# Exact toggle count of a column ripple counter

A binary ripple counter that counts from zero to $n$ flips its stored bits

$$T(n)=2n-w(n)$$

times in total, where $w(n)$ is the number of ones in the binary form of $n$. A Gray counter that covers the same range flips

$$T_{\mathrm G}(n)=n$$

bits. If every flip draws the same energy $\varepsilon$ from the supply, the counting energies are $\varepsilon\,[2n-w(n)]$ and $\varepsilon n$. At a fixed relative signal $x$, with $0<x<1$, and a bit depth $N$, the ripple count obeys

$$\lim_{N\to\infty}\frac{T}{2^N}=2x ,$$

so the leading term of the counting energy is $2\varepsilon x\,2^N$.

## Premises and conventions

1. **Conversion.** In a single-slope converter, the column counter receives clock edges from the start of the ramp until the comparator trips. The number of edges received is the code $n$, an integer with $0\le n\le 2^N-1$.
2. **Ripple counter.** There are $N$ stages, numbered $k=0,\dots,N-1$, and each stores one bit. All bits are 0 at the start. Stage 0 flips at every clock edge. Stage $k\ge1$ flips whenever stage $k-1$ goes from 1 to 0, and at no other time. The last carry has settled before the code is read.
3. **Gray counter.** It stores $N$ bits in the reflected binary code, defined below, and also starts from all zeros. A bit that keeps its value from one code to the next does not flip in between.
4. **Flip energy.** Each stage has two complementary output nodes, each with a constant capacitance $C$ to ground. One node sits at the supply voltage $V$, the other at 0. Each flip completes its full voltage swing. Energy drawn by clock wiring, code-forming logic, leakage and direct current paths is left out of the account.
5. **Scaling.** $C$ and $V$ do not depend on $N$.

A *flip* is a change of one stored bit in either direction. A *rise* is a flip from 0 to 1, and a *fall* is a flip from 1 to 0. The toggle count covers the counting phase. Clearing the counter afterwards is treated separately.

## Proof of the ripple count

**Step 1: flips of each stage.** Let $t_k$ be the number of flips of stage $k$ while $n$ clock edges arrive. Stage 0 flips at every edge, so

$$t_0=n .$$

A stage that starts at 0 rises at its first flip, falls at its second, and continues in alternation. Among $t_k$ flips there are therefore $\lfloor t_k/2\rfloor$ falls. Each fall flips the next stage once, which gives

$$t_{k+1}=\left\lfloor \frac{t_k}{2}\right\rfloor .$$

For $k=N-1$ this relation defines $t_N$ as the number of falls of the last stage. Since each step at least halves the count, $t_N\le n/2^N<1$. As $t_N$ is a non-negative integer, $t_N=0$: the counter does not overflow.

**Step 2: final state of each stage.** Let $b_k$ be the bit stored in stage $k$ at the end. It is 0 after an even number of flips and 1 after an odd number. Hence $b_k$ is the remainder of $t_k$ on division by 2:

$$b_k=t_k-2t_{k+1}.$$

**Step 3: the final bits are the binary digits of $n$.** Multiply the last relation by $2^k$ and sum over the stages. Neighbouring terms cancel:

$$\sum_{k=0}^{N-1}2^k b_k=\sum_{k=0}^{N-1}\left(2^k t_k-2^{k+1}t_{k+1}\right)=t_0-2^N t_N=n .$$

Each $b_k$ is 0 or 1, and the binary form of an integer is unique. Therefore $\sum_k b_k=w(n)$.

**Step 4: the total.** Write $T=\sum_{k=0}^{N-1}t_k$. Because $t_N=0$ and $t_0=n$,

$$\sum_{k=0}^{N-1}t_{k+1}=T-t_0+t_N=T-n .$$

Summing the relation of Step 2 without weights gives

$$w(n)=\sum_{k=0}^{N-1}\left(t_k-2t_{k+1}\right)=T-2(T-n)=2n-T ,$$

and therefore

$$\boxed{T(n)=2n-w(n)}$$

**Rises and falls.** Let $R$ and $D$ be the total numbers of rises and falls. Every stage starts at 0, so the number of ones at the end is $R-D=w(n)$. Together with $R+D=2n-w(n)$ this yields

$$R=n,\qquad D=n-w(n).$$

## Proof of the Gray count

Let $m$ be an integer with binary digits $b_k(m)$, and set $b_N(m)=0$. The reflected binary code stores

$$g_k(m)=b_k(m)\oplus b_{k+1}(m),\qquad k=0,\dots,N-1,$$

where $\oplus$ is the exclusive OR: the result is 1 if the two digits differ and 0 if they agree.

Consider the step from $m$ to $m+1$, with $m+1\le 2^N-1$. Let $r$ be the position of the lowest 0 among the binary digits of $m$. Such a position exists with $r\le N-1$, because $m$ is smaller than $2^N-1$. Adding 1 turns the ones at positions $0,\dots,r-1$ into zeros and the zero at position $r$ into a one. Digits above $r$ keep their values.

The effect on the stored bits follows by cases:

- For $k<r$, both $b_k$ and $b_{k+1}$ change. Their exclusive OR stays the same.
- For $k=r$, $b_r$ changes and $b_{r+1}$ does not. The stored bit $g_r$ flips.
- For $k>r$, neither digit changes, and $g_k$ stays the same.

Each count flips one stored bit. Since $g_k(0)=0$ for all $k$, the counter starts from all zeros, and $n$ counts give

$$\boxed{T_{\mathrm G}(n)=n}$$

For $n\ge1$, the ratio of the two counts is

$$\frac{T(n)}{T_{\mathrm G}(n)}=2-\frac{w(n)}{n}.$$

Each one in the binary form contributes at least 1 to $n$, so $1\le w(n)\le n$. The ratio therefore lies between 1, reached at $n=1$, and 2, which it stays below.

Dividing the ripple count by the Gray count gives the plotted points, one for each code from 1 to 64, together with the curve $2-1/n$ that belongs to a single one in the binary form. The points touch this curve at the powers of two and lie below it at all other codes. Toward large $n$ they close in on 2, although the ratio does not rise at every count.

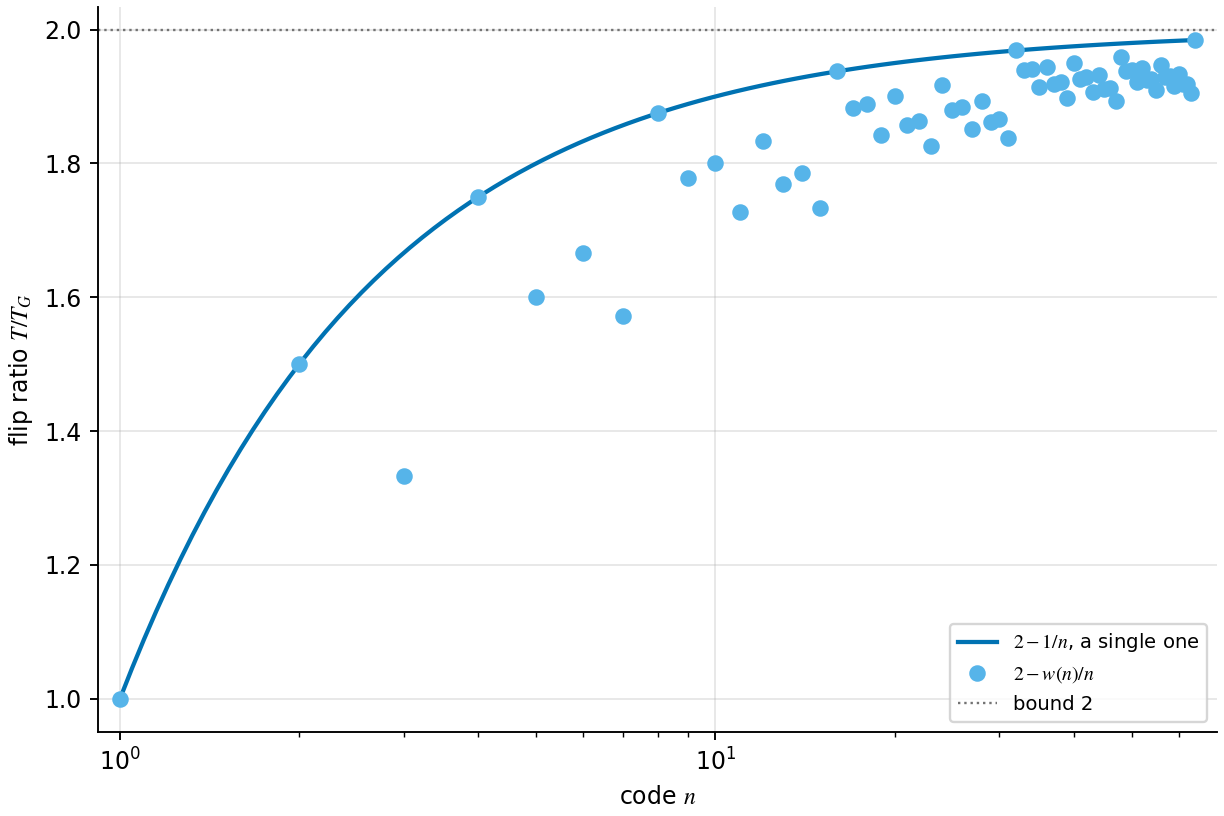

## From flips to energy

At a flip, one of the two output nodes of the stage is charged from 0 to $V$. The supply delivers the charge $CV$ at the constant voltage $V$, hence the energy $CV^2$. The other node discharges to ground and draws nothing from the supply. The two nodes exchange roles at the next flip, so rises and falls of the stored bit cost the same:

$$\varepsilon=CV^2 .$$

The stored electrostatic energy is $CV^2/2$ before and after the flip, since one node is charged in both states. The whole energy $\varepsilon$ is thus turned into heat. For the counting phase,

$$E(n)=CV^2\,[2n-w(n)],\qquad E_{\mathrm G}(n)=CV^2\,n .$$

## Growth with bit depth

Fix a relative signal $x$ with $0<x<1$ and let the code be $n=\lfloor x2^N\rfloor$. Then $x2^N-1<n\le x2^N$. An $N$-bit number has at most $N$ ones, so $0\le w(n)\le N$. Inserting both bounds into $T=2n-w(n)$ gives

$$2x\,2^N-2-N<T\le 2x\,2^N .$$

Division by $2^N$ and $N/2^N\to0$ yield $T/2^N\to2x$. The energy of the ripple counter thus grows as $2^N$ in leading order, with a correction that is at most linear in $N$. For the Gray counter, the bounds on $n$ give $T_{\mathrm G}/2^N\to x$.

The step from $N$ to $N+1$ bits can be written without a limit. The new code is $2n+r$, where $r$ is the added last digit, 0 or 1. It has $w(n)+r$ ones, so

$$T(2n+r)=2(2n+r)-w(n)-r=2T(n)+w(n)+r .$$

One more bit doubles the toggle count and adds $w(n)+r$ flips.

## Mean over a scene

Let a bar denote the mean over the pixels of a frame. The toggle count is linear in $n$ and $w$, so

$$\overline T=2\bar n-\overline w .$$

The mean code fixes the first term. The second depends on the distribution of codes, but the mean code bounds it. For any integer $j$ with $0\le j\le N-1$,

$$w(n)-\frac{n}{2^j}=\sum_{k=0}^{N-1}b_k\left(1-2^{k-j}\right).$$

The bracket is positive for $k<j$, zero for $k=j$ and negative for $k>j$. The sum is smallest when the digits above $j$ are 1 and those below $j$ are 0. It is largest in the opposite case. The two geometric sums are

$$\sum_{k=j+1}^{N-1}\left(1-2^{k-j}\right)=N+1-j-2^{N-j},$$

$$\sum_{k=0}^{j-1}\left(1-2^{k-j}\right)=j-1+2^{-j}.$$

These bounds hold for each pixel and are linear in $n$, so they carry over to the means:

$$\frac{\bar n}{2^j}+N+1-j-2^{N-j}\;\le\;\overline w\;\le\;\frac{\bar n}{2^j}+j-1+2^{-j}.$$

Each side may be used with its own choice of $j$.

## Clearing the counter

Suppose that the counter is cleared by a signal that acts on all stages directly and blocks their clock inputs. Each stored one then flips once and each stored zero stays. The ripple counter makes $w(n)$ further flips, and the full cycle takes

$$T(n)+w(n)=2n$$

flips. Its mean over a scene is $2\bar n$ for every distribution of codes. The Gray counter needs $n+w_{\mathrm G}(n)$ flips for the cycle, where $w_{\mathrm G}(n)$ is the number of ones in the Gray code of $n$.

## Numerical illustration: a near-saturated scene

A 10-bit sensor views a scene with mean code 1000. The model counter has an assumed node capacitance of 2 fF and an assumed supply voltage of 1.2 V. Each flip then draws 2.88 fJ.

**A pixel at the mean code.** Repeated halving gives the flips $t_k$ of each stage, and their remainders give the final bits $b_k$:

| Stage $k$ | Flips $t_k$ | Final bit $b_k$ |
|---|---|---|
| 0 | 1000 | 0 |
| 1 | 500 | 0 |
| 2 | 250 | 0 |
| 3 | 125 | 1 |
| 4 | 62 | 0 |
| 5 | 31 | 1 |
| 6 | 15 | 1 |
| 7 | 7 | 1 |
| 8 | 3 | 1 |
| 9 | 1 | 1 |
| Sum | 1994 | 6 |

The code has 6 ones, and $2n-w(n)$ gives 1994 flips, equal to the sum over the stages. The Gray counter makes 1000 flips. The ratio is 1.994. With the clear included, the cycles take 2000 flips in the ripple counter and 1004 in the Gray counter.

**The scene mean.** The lower bound on $\overline w$ with $j=4$ and the upper bound with $j=9$ give a mean number of ones between 5.50 and 9.96. The mean toggle count of the ripple counter therefore lies between 1990.0 and 1994.5 flips per conversion, whatever the distribution of codes around the given mean. In the model, the mean counting energy per conversion lies between 5.731 pJ and 5.744 pJ. The Gray counter draws 2.880 pJ.

**Two more bits.** At the relative signal $x=$ 1000/1024, a pixel has code 1000 in the 10-bit conversion and code 4000 in a 12-bit conversion. Two zeros are appended to its binary form, so the number of ones stays the same. The ripple counter now makes 7994 flips, which is 4.009 times the former count. The Gray count rises by the factor 4.